Index of a pair of projectors on the Hofstadter lattice: limits and scales

1. Model and dimensionless groups

I take spinless, noninteracting electrons of charge −e at zero temperature on an infinite square lattice with spacing a and hopping energy t > 0. A uniform field of magnitude B points along the negative third axis of a right-handed frame. Lengths are in units of a and energies in units of t unless a unit is written. On the sites x = (x₁, x₂),

(Hψ)(x) = −ψ(x₁+1, x₂) − ψ(x₁−1, x₂) − exp(−ibx₁)ψ(x₁, x₂+1) − exp(ibx₁)ψ(x₁, x₂−1).

Here b = 2πφ, and φ = eBa²/h is the flux per plaquette in units of h/e. The magnetic length is ℓ = 1/√b. P projects on the states below a Fermi energy E_F, which I place in a spectral gap. By the Combes–Thomas theorem the kernel P(x,y) then decays exponentially with |x − y|.

The flux tube sits at a plaquette centre. With z the complex position of a site measured from the tube, r = |z| and θ = arg z, I define

U = z/|z| = exp(iθ), Q = UPU†, A = P − Q.

Scaling H and E_F together leaves P unchanged, and scaling all lengths leaves θ unchanged. A trace built from P and U therefore depends on φ and E_F/t and on three choices of mine: the radius R/a of the window over which I sum, the power p of A, and the winding N if I replace U by U^N. A two-dimensional conductivity has the dimension of e²/h, so σ_xy is e²/h times a function of φ and E_F/t.

For numbers I use a model superlattice in a semiconductor channel, with assumed values a = 10 nm and t = 5 meV. The flux φ = 1/3 then requires B = 13.8 T, and ℓ = 6.91 nm.

2. The integer and the powers that give it

For compact A the Avron–Seiler–Simon index is

Index(P,Q) = dim ker(A − 1) − dim ker(A + 1).

I put C = 1 − P − Q. From P² = P and Q² = Q it follows that A² + C² = 1 and AC + CA = 0. If Aψ = λψ, then A(Cψ) = −λCψ and ‖Cψ‖² = (1 − λ²)‖ψ‖². For 0 < |λ| < 1, C thus maps the eigenspace of λ one-to-one onto that of −λ. These pairs cancel in an odd power, so

Index = Tr A^p for odd p with Tr|A|^p < ∞. (1)

To find the admissible powers I use the kernel

A(x,y) = P(x,y)[1 − exp(iθ(x) − iθ(y))].

For a displacement d = y − x the bracket has modulus at most 2|d|/r. So A is a sum over d of lattice shifts times diagonal operators that fall as 1/r, with weights exponentially small in |d|. The sum of r^(−p) over the plane converges for p > 2, and the triangle inequality for the Schatten norm gives Tr|A|^p < ∞ in that range. In particular Index = Tr A³. Moving the tube inside its plaquette changes this trace continuously and hence leaves the integer unchanged.

In a finite sample Tr A = Tr P − Tr Q = 0, and (1) gives Tr A³ = 0 at any size. What a window around the tube collects is then cancelled by the sites outside it. I therefore take the infinite lattice first and R → ∞ second.

3. From the trace to the Hall conductivity

I define the triangle amplitude T(d,d′) = P(0,d)P(d,d′)P(d′,0). It is gauge invariant and unchanged by a cyclic relabelling of the vertices. Lattice translations and quarter turns about a site change H by a gauge transformation, so they too leave T unchanged. With θ₁ = θ(x+d) − θ(x) and θ₂ = θ(x+d′) − θ(x), multiplying out three kernels gives

A³(x,x) = Σ T(d,d′) 2i[sin θ₁ + sin(θ₂ − θ₁) − sin θ₂], (2)

where Σ runs over d and d′. Summing over x at fixed d and d′ is the same as summing over tube positions for a fixed triangle. By Connes' area formula, for vertices on lattice sites, the square bracket summed over all plaquette centres is 2πΔ, with Δ = (d₁d′₂ − d₂d′₁)/2 the oriented area. With position operators X₁ and X₂ I obtain

Index = 4πi Σ TΔ = 2πi ⟨0|P[[X₁,P],[X₂,P]]|0⟩. (3)

I define σ_xy by j₁ = σ_xy ℰ₂ for an electric field ℰ₂. For E_F in a gap the Kubo formula is ie²/ħ times the matrix element in (3). Hence

σ_xy = (e²/h) Index.

At φ = 1/q I pass to Bloch states exp(ik·x)u(k), with u normalised and of period q in x₁. Then [X_j,P] becomes i∂_jP, where ∂_j = ∂/∂k_j. The site-diagonal element becomes ⟨tr …⟩/q, where the brackets now average over k. For one isolated band, with P(k) = uu†, I set

v_j = (1 − P)∂_j u, M_ij = v_i†v_j, g = M₁₁ + M₂₂, Ω = 2 Im M₁₂.

Both g and Ω are squared lengths, and g ≥ |Ω| because g ± Ω = ‖v₁ ∓ iv₂‖². Since tr P[∂₁P,∂₂P] = iΩ and 2π/q = 1/ℓ², the band contributes

Index = ⟨Ω⟩/ℓ². (4)

The contributions of several filled bands add, because terms between two filled bands cancel.

4. Flux 1/3: Fermi energy and decay length

The Bloch matrix acts on three components, with j taken modulo 3:

(Hu)_j = −exp(ik₁)u_(j+1) − exp(−ik₁)u_(j−1) − 2cos(k₂ − 2πj/3)u_j.

Its eigenvalues solve

E³ − 6E + 2μ = 0, μ = cos 3k₁ + cos 3k₂.

As μ runs from −2 to 2, the roots sweep the bands [−1−√3, −2], [1−√3, √3−1] and [2, 1+√3]. Each gap has width (3 − √3)t = 6.34 meV.

With D = 3(E² − 2), the projector on a root E is P = (H² + EH + E² − 6)/D. On the other two eigenvectors Y = H − E obeys Y² + 3EY + D = 0. Solving this for the inverse square of Y gives the squared reduced resolvent

G² = [3E(H − E) + 6(E² + 1)(1 − P)]/D².

First-order perturbation theory gives M_ij = tr(P ∂_iH G² ∂_jH). Taking the traces, with w = E² and ν = sin²3k₁ + sin²3k₂, I find

Ω = (2/√3)(4 + 8w − w²)/(w − 2)³,
g = (2/3)[(6 + 7w − w²)/(w − 2)² − 4(w + 1)ν/(w − 2)⁴]. (5)

Averaging over k in (4) gives 1.0000 for the lowest band and -2.0000 for the middle one. Shifting both components of k by π/3 reverses μ and E but preserves w, so the top band contributes the same as the lowest.

As E_F rises, the index is therefore 0 below the spectrum, +1 in the lower gap, −1 in the upper gap and 0 above the spectrum. Within a gap P does not change, so these values carry no correction in E_F. The lower gap extends from −10 to −3.66 meV, and there σ_xy = 3.87 × 10⁻⁵ S.

Two roots of the cubic meet when E² = 2, that is, at μ = ±2√2. For real k₂ this first happens at |Im k₁| = 1/ξ, with

ξ = 3/arcosh(2√2 − 1) = 2.48.

Shifting the k₁ contour bounds P(x,y) by a constant times exp(−|x₁ − y₁|/ξ′) for any ξ′ > ξ. In the model ξ = 24.8 nm.

5. Window radius on the lattice

I fill the lowest band and define I(R) as the sum of A³(x,x) over the sites with r < R. The four sites nearest the tube lie at r = 1/√2. Thus I(R) vanishes for R ≤ 1/√2 and changes in steps beyond that radius.

For large r I split d into radial and tangential components (ρ, τ), and d′ into (ρ′, τ′). Then θ₁ = τ/r − ρτ/r² + O(r⁻³), and likewise for θ₂. The factor multiplying T in (2) is iθ₁θ₂(θ₂ − θ₁) up to fifth order in the angles. Terms odd in the displacements cancel under a half turn, which removes the orders r⁻³ and r⁻⁵. The term of order r⁻⁴ is

−(i/r⁴)[ρτ(τ′² − 2ττ′) + ρ′τ′(2ττ′ − τ²)].

Averaged over the three choices of base vertex, it becomes

(iΔ/(3r⁴))[τ² + τ′² + (τ′ − τ)²].

Averaging over quarter turns replaces each squared tangential component by half the squared side, and cyclic symmetry makes the three sides equivalent. This leaves

A³(x,x) = Λ²/(πr⁴) + O(r⁻⁶), Λ² = (πi/2) Σ TΔ|d|².

The number of sites within radius r is πr² + O(r), so summing over the outside of the window gives

I(R) = Index − Λ²/R² + O(R⁻³). (6)

The window trace converges as a power of R although P decays exponentially.

In Bloch form Λ² = (πi/(4q))⟨tr(∇²P [∂₁P,∂₂P])⟩. The commutator is block diagonal and equals iΩP + v₁v₂† − v₂v₁†. Differentiating P² = P twice gives the diagonal blocks of ∇²P as −2gP and 2(v₁v₁† + v₂v₂†). Each block contributes −2igΩ to the trace, so

Λ² = ⟨gΩ⟩/(2ℓ²). (7)

In the lowest band 4 ≤ w ≤ 4 + 2√3, where (5) makes Ω positive. Then ⟨gΩ⟩ ≥ ⟨Ω²⟩ ≥ ⟨Ω⟩² = ℓ⁴, and Λ² is at least ℓ²/2. Evaluating (7) with (5) gives Λ² = 0.586, which is 2.45 times this bound. I take as the crossover the radius at which the tail term equals the index, R = Λ = 7.65 nm. The tail term falls to one per cent at R = 10Λ = 76.5 nm.

For the second power the same expansion gives

A²(x,x) = Σ_d |P(0,d)|²|d|²/(2r²) + O(r⁻⁴).

The sum Σ_d |P(0,d)|²|d|² equals 2⟨g⟩/q. The window trace of A² therefore grows as

K ln R + O(1), K = ⟨g⟩/ℓ² ≥ |Index|. (8)

At flux 1/3 I find K = 1.22. A nonzero index thus forces Tr A² to diverge, and A is not trace class. Its diagonal A(x,x) vanishes, so the window trace of the first power is zero at each R. Three is the smallest odd power for which (1) applies.

6. Large and small flux

H has period 1 in φ, and φ → −φ turns it into its complex conjugate. This conjugates T, and since (3) is real, the index changes sign. At equal E_F,

Index(1 − φ) = −Index(φ).

The regime φ → 1 is thus the mirror image of φ → 0. Flux 2/3 has index −1 in its lower gap, and any gap at flux 1/2 has index zero.

For φ = 1/q with large q, I write H = −2cos Π₁ − 2cos Π₂, where the kinetic momenta obey [Π₁,Π₂] = ib. I introduce α = (Π₁ + iΠ₂)/√(2b) and n = α†α, and treat the expansion of the cosines as a formal series in b:

H = −4 + b(2n + 1) − (b²/24)(α⁴ + α†⁴ + 6n² + 6n + 3) + O(b³).

The diagonal terms give the lowest gap as 2b(1 − b/4) + O(b³). The term α†⁴ adds the level n = 4 to the ground state with amplitude √24 b/192, so the mean of n in that state is b²/384 to leading order.

The guiding-centre coordinates X₁ + Π₂/b and X₂ − Π₁/b commute with H. The interband part of the position is therefore (−Π₂, Π₁)/b. The perturbation changes n by multiples of 4, so the momenta have zero mean in each level. Their commutator then gives Ω = ℓ², and their mean square gives g = (2n̄ + 1)ℓ², with n̄ the mean of n.

By (4), each Landau level adds 1 to the index. The drift velocity −ℰ₂/B along x₁ confirms the sign: a level of density eB/h carries j₁ = (e²/h)ℰ₂. For the projector on level n alone, as b → 0, (7) and (8) give Λ² = (n + ½)ℓ² and K = 2n + 1. For the lowest level the leading corrections are

K = 1 + b²/192 + O(b³), Λ² = (ℓ²/2)[1 + b²/192 + O(b³)].

As b → 0 the lowest Landau level thus attains both lower bounds of section 5, and its crossover radius scales as φ^(−1/2) at fixed a.

At flux 1/3, b = 2.09 and the relative gap correction b/4 is 0.524. The truncated series and the lattice results of sections 4 and 5 compare as follows.

Quantity | Leading term | With correction | Lattice
Lowest gap | 4.19 | 2.00 | 1.27
K | 1 | 1.02 | 1.22
Λ² | 0.239 | 0.244 | 0.586

7. The whole window curve in the Landau limit

I now take b → 0 at fixed R/ℓ and fill the lowest level. In the symmetric gauge about the tube its states are |m⟩ ∝ z^m exp(−r²/(4ℓ²)), with m = 0, 1, 2, …. In the variable s = r²/(2ℓ²) their probability densities are f_m(s) = exp(−s)s^m/m!.

U raises the angular momentum by one and preserves the density. In the channel m = 0, P has a state and Q has none, so A has the eigenvalue +1. In a channel m ≥ 1, P projects on |m⟩ and Q on U|m−1⟩. The overlap of these states is

c_m = ∫ √(f_m f_(m−1)) ds = Γ(m + ½)/√(m!(m − 1)!).

The difference of two such rank-one projectors has eigenvalues ±λ_m, with λ_m² = 1 − c_m², and A³ = λ_m²A within the channel. Counting eigenvalues gives Index = 1 directly.

With λ₀ = 1 and f₋₁ = 0, the density of A³ in s is Σ λ_m²(f_m − f_(m−1)). Since f_m − f_(m−1) = −df_m/ds, integration up to S = R²/(2ℓ²) gives

I(R) = 1 − Σ_(m≥0) λ_m² f_m(S) = Σ_(m≥1) c_m² f_m(S). (9)

For a small window I keep c₁² = π/4 and c₂² = 9π/32:

I = (πS/4)[1 − 7S/16 + O(S²)].

For a large window Stirling's series gives λ_m² = 1/(4m) − 1/(32m²) + O(m⁻³). The weights f_m(S) form a Poisson distribution with mean and variance S. Expanding about the mean replaces 1/m by 1/S + 1/S² and 1/m² by 1/S² to this order, so

I = 1 − 1/(4S) − 7/(32S²) + O(S⁻³).

The first correction is ℓ²/(2R²), in agreement with (6) and (7) for g = Ω = ℓ².

R/ℓ | From (9) | Small-window form | Large-window form
1/2 | 0.0930 | 0.0928 | –
1 | 0.3185 | 0.3068 | –
2 | 0.7528 | – | 0.8203
4 | 0.9639 | – | 0.9653
8 | 0.9920 | – | 0.9920

Half of the index is collected at R = 1.36ℓ, which is 9.40 nm for a continuum level in the field of section 1.

Compared with the large-window form and its leading term ℓ²/(2R²), the full deficit 1 − I(R) from (9) stays below 1 at small R, where both approximations diverge, and joins them at large R. On the logarithmic axes of the plot, drawn for the filled lowest Landau level as b → 0, it approaches a straight line of slope −2, the power law of (6). It exceeds the leading term by 16 per cent at R = 4ℓ and by 3 per cent at R = 8ℓ.

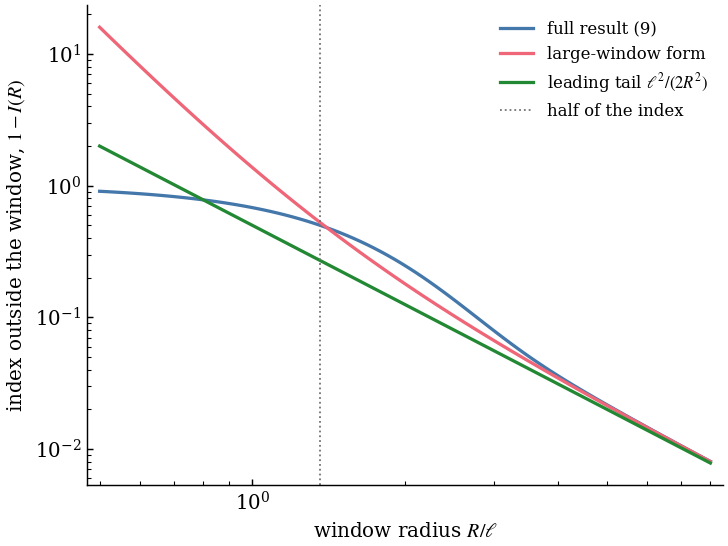

The quadratic growth at small R requires a window that is small compared with ℓ and yet contains many sites. The length ℓ equals the radius 1/√2 of the first shell of sites at φ = 1/π, which I take as the crossover between continuum and lattice behaviour. At flux 1/3, ℓ = 0.691 lies below that radius, so the lattice has no range of quadratic growth.

8. Power and winding

In the lowest Landau level the unsigned trace is

Tr|A|^p = 1 + 2 Σ_(m≥1) λ_m^p.

The ratio c_(m+1)²/c_m² = (m + ½)²/(m(m + 1)) exceeds 1, so λ_m decreases with m. For large p the trace is therefore 1 + 2λ₁^p + O(λ₂^p), with λ₁ = 0.463 and λ₂ = 0.341.

For p → 2 from above I subtract (4m)^(−p/2) from each term and add back its sum, 2^(−p)ζ(p/2). The pole of the zeta function gives

Tr|A|^p = 1/(p − 2) + C₀ + O(p − 2),
C₀ = 1 + γ_E/2 − ln 2 + 2 Σ_(m≥1) [λ_m² − 1/(4m)] = 0.482,

where γ_E is Euler's constant. The pole term equals the contribution of the unpaired eigenvalue at p = 3, which marks the crossover between the two regimes. There Tr|A|³ = 1.58, while the signed trace is 1.

Finally I replace U by U^N, with N a positive integer. The index is additive for projectors with compact differences and invariant under a common unitary transformation. Applying U one step at a time therefore multiplies the index by N. Each angle in (2) is also multiplied by N, and the tail is cubic in the angles. At fixed N, for the lowest band,

I_N(R) = N − N³Λ²/R² + O(R⁻³).

The relative deficit is (NΛ/R)², so the crossover radius is NΛ. At flux 1/3 it grows by 7.65 nm per flux quantum in the tube.

In the Landau limit the channels m < N are unpaired. The others have overlaps Γ(m + 1 − N/2)/√(m!(m − N)!). For m ≫ N, a second-order expansion of ln Γ gives the logarithm of the squared overlap as −N²/(4m) to leading order. For large N the paired eigenvalues thus stay near ±1 while m ≪ N²/4 and become small for m ≫ N²/4. The state |m⟩ is concentrated at r ≈ ℓ√(2m), and for m ≫ N so is its partner U^N|m−N⟩. The N unpaired states consequently lie within a radius of about ℓ√(2N), while the cancelling pairs of order one extend to Nℓ/√2, which is the crossover radius NΛ.